\section*{Atom-centred functions on plane waves: where do the factors in the Bessel transform come from?}

\subsection*{Question}

I am putting the partial core charge of an iron atom onto plane waves, for a model iron electrode in a magnetic memory stack. The core is a Gaussian centred at the nucleus $\mathbf R$. For a general function $f(|\mathbf r-\mathbf R|)$ times a spherical harmonic of $\mathbf r-\mathbf R$, my notes give a transform that contains
\begin{equation*}
F_l(q)=\int_0^\infty r^2 j_l(qr)\,f(r)\,dr .
\end{equation*}

\begin{enumerate}
\item Where do the factors $4\pi$, $(-i)^l$ and $e^{-i\mathbf q\cdot\mathbf R}$ in front of $F_l$ come from?
\item How do I get $f$ back from $F_l$?
\item Is $F_l$ proportional to $q^l$ at small $q$ for every $f$?
\item If I keep the plane waves up to a density cutoff of $800\,\mathrm{eV}$, how much of the core's peak density do I lose? An isolated atom is enough.
\end{enumerate}

\subsection*{Answer}

The factor $4\pi(-i)^l$ comes from integrating a plane wave against a spherical harmonic over all directions, and the phase comes from moving the origin to the nucleus. The inverse is the same Bessel transform with a prefactor $2/\pi$. The $q^l$ law needs a radial moment of $f$ that is finite and non-zero. Here is the full derivation.

\subsubsection*{Conventions and premises}

Write $\mathbf s=\mathbf r-\mathbf R$, $s=|\mathbf s|$, $q=|\mathbf q|$, and let a hat denote a unit vector. The function to be transformed is
\begin{equation}
\varphi(\mathbf r)=f(s)\,Y_{lm}(\hat{\mathbf s}),
\end{equation}
and the Fourier convention is
\begin{equation}
\tilde\varphi(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\varphi(\mathbf r)\,d^3r,
\qquad
\varphi(\mathbf r)=\int e^{i\mathbf q\cdot\mathbf r}\tilde\varphi(\mathbf q)\,\frac{d^3q}{(2\pi)^3}.
\label{eq:ft}
\end{equation}
The $Y_{lm}$ are the complex spherical harmonics with the Condon--Shortley phase, orthonormal on the unit sphere. The spherical Bessel functions are defined by Poisson's integral,
\begin{equation}
j_l(x)=\frac{x^l}{2^{l+1}l!}\int_{-1}^{1}(1-t^2)^l\cos(xt)\,dt ,\qquad x\ge 0.
\label{eq:poisson}
\end{equation}

The three parts of the result use these premises:
\begin{itemize}
\item[(A)] Forward transform: $\int_0^\infty r^2|f(r)|\,dr$ is finite.
\item[(B)] Inverse: in addition, $f$ is continuous for $r>0$ and $\int_0^\infty q^2|F_l(q)|\,dq$ is finite.
\item[(C)] Small $q$: in addition to (A), $\int_0^\infty r^{l+2}|f(r)|\,dr$ is finite.
\end{itemize}

\subsubsection*{Step 1: a bound on $j_l$ and a Legendre integral}

Since $|\cos(xt)|\le 1$, equation \eqref{eq:poisson} is bounded by its value with the cosine replaced by 1. The remaining integral is
\begin{equation}
\int_{-1}^{1}(1-t^2)^l\,dt=\frac{2^{2l+1}(l!)^2}{(2l+1)!},
\end{equation}
and $(2l+1)!=2^l\,l!\,(2l+1)!!$, so
\begin{equation}
|j_l(x)|\le\frac{x^l}{(2l+1)!!},
\qquad
\lim_{x\to0}\frac{j_l(x)}{x^l}=\frac{1}{(2l+1)!!}.
\label{eq:bound}
\end{equation}
The limit follows because $\cos(xt)\to1$ uniformly on $-1\le t\le1$.

Next take the Legendre polynomial in Rodrigues' form,
\begin{equation}
P_l(t)=\frac{1}{2^l l!}\frac{d^l}{dt^l}(t^2-1)^l ,
\end{equation}
and integrate it against $e^{-ixt}$ by parts $l$ times. Every boundary term contains a derivative of $(t^2-1)^l$ of order below $l$, which vanishes at $t=\pm1$. Each integration contributes a minus sign and a factor $-ix$ from the exponential:
\begin{align}
\int_{-1}^{1}P_l(t)e^{-ixt}dt
&=\frac{(-1)^l(-ix)^l}{2^l l!}\int_{-1}^{1}(t^2-1)^l e^{-ixt}dt\nonumber\\
&=\frac{(-i)^l x^l}{2^l l!}\int_{-1}^{1}(1-t^2)^l\cos(xt)\,dt
=2(-i)^l j_l(x).
\label{eq:legendre}
\end{align}
In the second line $(-1)^l$ has turned $(t^2-1)^l$ into $(1-t^2)^l$, and the sine part has dropped out because it is odd in $t$. This is the origin of $(-i)^l$.

\subsubsection*{Step 2: the integral over directions}

Expand $e^{-ixt}$ in Legendre polynomials on $[-1,1]$. Because $\int_{-1}^{1}P_lP_{l'}\,dt=2\delta_{ll'}/(2l+1)$, the coefficient of $P_l$ is $(2l+1)/2$ times \eqref{eq:legendre}, and
\begin{equation}
e^{-ixt}=\sum_{l=0}^{\infty}(2l+1)(-i)^l j_l(x)P_l(t).
\label{eq:series}
\end{equation}
The Legendre polynomials are complete, so the series converges to $e^{-ixt}$ in the mean. It also converges uniformly: $|P_l(t)|\le1$, and by \eqref{eq:bound} the coefficients are bounded by $(2l+1)x^l/(2l+1)!!$, whose sum over $l$ converges by the ratio test. A uniform limit of continuous functions is continuous, so equality holds at every $t$.

Set $x=qs$ and $t=\hat{\mathbf q}\cdot\hat{\mathbf s}$, and insert the addition theorem
\begin{equation}
P_l(\hat{\mathbf q}\cdot\hat{\mathbf s})=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}(\hat{\mathbf q})\,Y_{lm}^*(\hat{\mathbf s}).
\end{equation}
The factor $2l+1$ cancels and leaves the plane-wave expansion
\begin{equation}
e^{-i\mathbf q\cdot\mathbf s}=4\pi\sum_{l=0}^{\infty}\sum_{m=-l}^{l}(-i)^l j_l(qs)\,Y_{lm}(\hat{\mathbf q})\,Y_{lm}^*(\hat{\mathbf s}).
\end{equation}
Multiply by one harmonic $Y_{lm}(\hat{\mathbf s})$ and integrate over the directions of $\mathbf s$. Uniform convergence allows integration term by term, and orthonormality selects one term:
\begin{equation}
\int e^{-i\mathbf q\cdot\mathbf s}\,Y_{lm}(\hat{\mathbf s})\,d\Omega_{s}
=4\pi(-i)^l j_l(qs)\,Y_{lm}(\hat{\mathbf q}).
\label{eq:angular}
\end{equation}
The right-hand side has the same $l$ and $m$ as the harmonic on the left. Real harmonics are linear combinations of $Y_{lm}$ with equal $l$, so \eqref{eq:angular} holds for them too, with the same real harmonic on both sides.

\subsubsection*{Step 3: the form factor}

Substitute $\mathbf r=\mathbf R+\mathbf s$ in the first half of \eqref{eq:ft}. The volume element is unchanged and the exponential factorises:
\begin{equation}
\tilde\varphi(\mathbf q)=e^{-i\mathbf q\cdot\mathbf R}\int_0^\infty s^2 f(s)\left[\int e^{-i\mathbf q\cdot\mathbf s}\,Y_{lm}(\hat{\mathbf s})\,d\Omega_{s}\right]ds .
\end{equation}
Splitting the volume integral in this way is allowed by Fubini's theorem, since premise (A) and the boundedness of $Y_{lm}$ make it absolutely convergent. With \eqref{eq:angular} for the bracket,
\begin{equation}
\boxed{\;\tilde\varphi(\mathbf q)=4\pi(-i)^l\,Y_{lm}(\hat{\mathbf q})\,e^{-i\mathbf q\cdot\mathbf R}F_l(q),
\qquad F_l(q)=\int_0^\infty r^2 j_l(qr)f(r)\,dr.\;}
\label{eq:form}
\end{equation}
At $\mathbf q=0$ the direction $\hat{\mathbf q}$ is undefined, but the formula still has a definite value: for $l>0$ it is zero because $j_l(0)=0$, and for $l=0$ the harmonic is a constant.

The same function supplies the coefficients in a periodic cell. Let the cell have volume $\Omega$, lattice vectors $\mathbf T$ and reciprocal lattice vectors $\mathbf G$. The Fourier coefficient of the periodic sum $\sum_{\mathbf T}\varphi(\mathbf r-\mathbf T)$ is
\begin{equation}
\frac1\Omega\int_{\Omega}e^{-i\mathbf G\cdot\mathbf r}\sum_{\mathbf T}\varphi(\mathbf r-\mathbf T)\,d^3r
=\frac1\Omega\int e^{-i\mathbf G\cdot\mathbf r}\varphi(\mathbf r)\,d^3r=\frac{\tilde\varphi(\mathbf G)}{\Omega}.
\end{equation}
Here $e^{-i\mathbf G\cdot\mathbf T}=1$ was used, and the translated cells together fill all space. So the array on your reciprocal grid receives \eqref{eq:form} at $\mathbf q=\mathbf G$, divided by $\Omega$.

\subsubsection*{Step 4: the inverse}

The inverse concerns the radial function, so put $\mathbf R=0$. Premise (B) makes $\tilde\varphi$ absolutely integrable, and (A) does the same for $\varphi$. The Fourier inversion theorem then gives the second half of \eqref{eq:ft} at every point where $\varphi$ is continuous, which includes every $\mathbf s\ne0$:
\begin{equation}
f(s)Y_{lm}(\hat{\mathbf s})=\frac{4\pi(-i)^l}{(2\pi)^3}\int_0^\infty q^2F_l(q)\left[\int e^{i\mathbf q\cdot\mathbf s}\,Y_{lm}(\hat{\mathbf q})\,d\Omega_q\right]dq .
\end{equation}
The bracket is \eqref{eq:angular} with $\mathbf q$ as the integration variable and $-\mathbf s$ as the fixed vector. With the parity $Y_{lm}(-\hat{\mathbf s})=(-1)^lY_{lm}(\hat{\mathbf s})$ it equals $4\pi\,i^l j_l(qs)Y_{lm}(\hat{\mathbf s})$. The phases combine to $(-i)^l i^l=1$ and the numerical factors to $16\pi^2/(8\pi^3)=2/\pi$. Choosing a direction in which $Y_{lm}$ does not vanish, divide it out:
\begin{equation}
\boxed{\;f(r)=\frac2\pi\int_0^\infty q^2 j_l(qr)F_l(q)\,dq .\;}
\label{eq:inverse}
\end{equation}
For $l=0$ the harmonic is constant, so \eqref{eq:inverse} also holds at $r=0$ if $f$ is continuous there.

\subsubsection*{Step 5: small $q$}

Divide $F_l$ by $q^l$ and move the power inside the integral:
\begin{equation}
\frac{F_l(q)}{q^l}=\int_0^\infty r^{l+2}\,\frac{j_l(qr)}{(qr)^l}\,f(r)\,dr .
\end{equation}
By \eqref{eq:bound} the integrand is bounded by $r^{l+2}|f(r)|/(2l+1)!!$ for every $q$, and (C) makes this bound integrable. Dominated convergence lets the limit pass under the integral:
\begin{equation}
\boxed{\;\lim_{q\to0}\frac{F_l(q)}{q^l}=\frac{M_l}{(2l+1)!!},\qquad M_l=\int_0^\infty r^{l+2}f(r)\,dr .\;}
\label{eq:small}
\end{equation}
If $M_l\ne0$, then $F_l$ is proportional to $q^l$ to leading order. If $M_l=0$, it vanishes faster than $q^l$. So the answer to your third question is no, and an explicit counterexample follows below.

\subsubsection*{Step 6: the Gaussian core}

Let the partial core be a number density of electrons that integrates to $N_c$:
\begin{equation}
n(r)=\frac{N_c}{\pi^{3/2}a^3}\,e^{-r^2/a^2}.
\label{eq:gauss}
\end{equation}
To use \eqref{eq:form}, note that $n=fY_{00}$ with $Y_{00}=1/\sqrt{4\pi}$, so $f=\sqrt{4\pi}\,n$. This root cancels the $Y_{00}$ on the reciprocal side. With $j_0(x)=\sin x/x$,
\begin{equation}
\tilde n(\mathbf q)=4\pi e^{-i\mathbf q\cdot\mathbf R}\int_0^\infty r^2\,\frac{\sin(qr)}{qr}\,n(r)\,dr .
\label{eq:n0}
\end{equation}

Define $C(q)=\int_0^\infty\cos(qr)e^{-r^2/a^2}dr$. Since $r e^{-r^2/a^2}$ is $-a^2/2$ times the derivative of $e^{-r^2/a^2}$, integration by parts gives
\begin{equation}
\int_0^\infty r\sin(qr)\,e^{-r^2/a^2}dr=\frac{a^2q}{2}\,C(q).
\end{equation}
The left-hand side is also $-C'(q)$. Hence $C'=-(a^2q/2)C$, and with $C(0)=\sqrt\pi\,a/2$ the solution is $C(q)=(\sqrt\pi\,a/2)\,e^{-q^2a^2/4}$. Therefore
\begin{equation}
g(q)\equiv\int_0^\infty r^2\,\frac{\sin(qr)}{qr}\,e^{-r^2/a^2}dr=\frac{\sqrt\pi\,a^3}{4}\,e^{-q^2a^2/4},
\end{equation}
and \eqref{eq:n0} becomes
\begin{equation}
\tilde n(\mathbf q)=N_c\,e^{-q^2a^2/4}\,e^{-i\mathbf q\cdot\mathbf R}.
\label{eq:ngauss}
\end{equation}
At $q=0$ this is the electron number $N_c$, as the definition of the transform requires.

\textbf{The counterexample.} Take $l=0$ and $f(r)=\left(1-\frac{2r^2}{3a^2}\right)e^{-r^2/a^2}$. Differentiating $e^{-r^2/a^2}$ with respect to $a$ brings down $2r^2/a^3$, so the transform of $r^2e^{-r^2/a^2}$ is $(a^3/2)\,\partial g/\partial a$. This gives
\begin{equation}
F_0(q)=g-\frac{a}{3}\frac{\partial g}{\partial a}
=g\left[1-\left(1-\frac{q^2a^2}{6}\right)\right]
=\frac{\sqrt\pi\,a^5q^2}{24}\,e^{-q^2a^2/4}.
\end{equation}
The moment $M_0$ is zero and the transform starts at $q^2$ instead of $q^0$.

\subsubsection*{Numerical illustration: the iron core at your cutoff}

For the iron atom I assume $N_c=5$ electrons and a width $a=0.35\,\text{\AA}$. These are model parameters, so the numbers below belong to this model core. The cutoff $E_c=800\,\mathrm{eV}$ keeps the density's plane waves with $\hbar^2q^2/(2m_e)\le E_c$, that is, up to
\begin{equation}
q_c=\frac{\sqrt{2m_eE_c}}{\hbar}=14.5\,\text{\AA}^{-1}.
\end{equation}

At the nucleus the phase in \eqref{eq:ngauss} cancels against $e^{i\mathbf q\cdot\mathbf R}$ in the inverse transform. The density lost there is the part of the inverse integral beyond $q_c$:
\begin{equation}
\Delta n=\frac{N_c}{2\pi^2}\int_{q_c}^\infty q^2e^{-q^2a^2/4}\,dq .
\end{equation}
Divide by the peak density $n(0)=N_c/(\pi^{3/2}a^3)$ and substitute $u=qa/2$, with $b=q_ca/2$. One integration by parts then gives
\begin{equation}
\frac{\Delta n}{n(0)}=\frac{4}{\sqrt\pi}\int_b^\infty u^2e^{-u^2}du
=\frac{2b}{\sqrt\pi}\,e^{-b^2}+\operatorname{erfc}(b).
\label{eq:loss}
\end{equation}

The values are:
\begin{center}
\begin{tabular}{ll}
Scaled cutoff $b$ & $2.54$\\
Form factor at the cutoff, $|\tilde n(q_c)|/N_c=e^{-b^2}$ & $0.161\,\%$\\
Peak density $n(0)$ & $20.9$ electrons per \AA$^3$\\
Density lost at the nucleus, $\Delta n$ & $0.104$ electrons per \AA$^3$\\
Relative loss $\Delta n/n(0)$ & $0.495\,\%$
\end{tabular}
\end{center}

The relative loss exceeds the relative form factor at the cutoff by more than the factor $2b/\sqrt\pi=2.86$, because the second term in \eqref{eq:loss} is positive. For this isolated model atom, your cutoff therefore removes $0.495\,\%$ of the core's peak density.

The plot below shows this relative loss and the relative form factor at the cutoff as functions of $E_c$, with the width held at $a=0.35\,\text{\AA}$. Both fall steeply as the cutoff rises, and the loss stays above the form factor over the whole range. At half your cutoff the loss would be $9.2\,\%$.

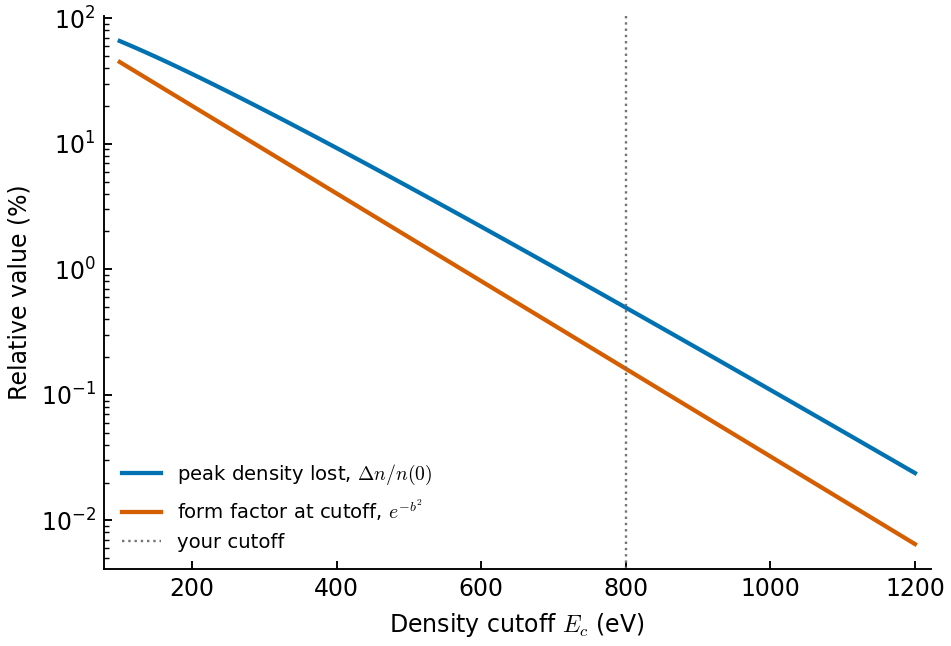

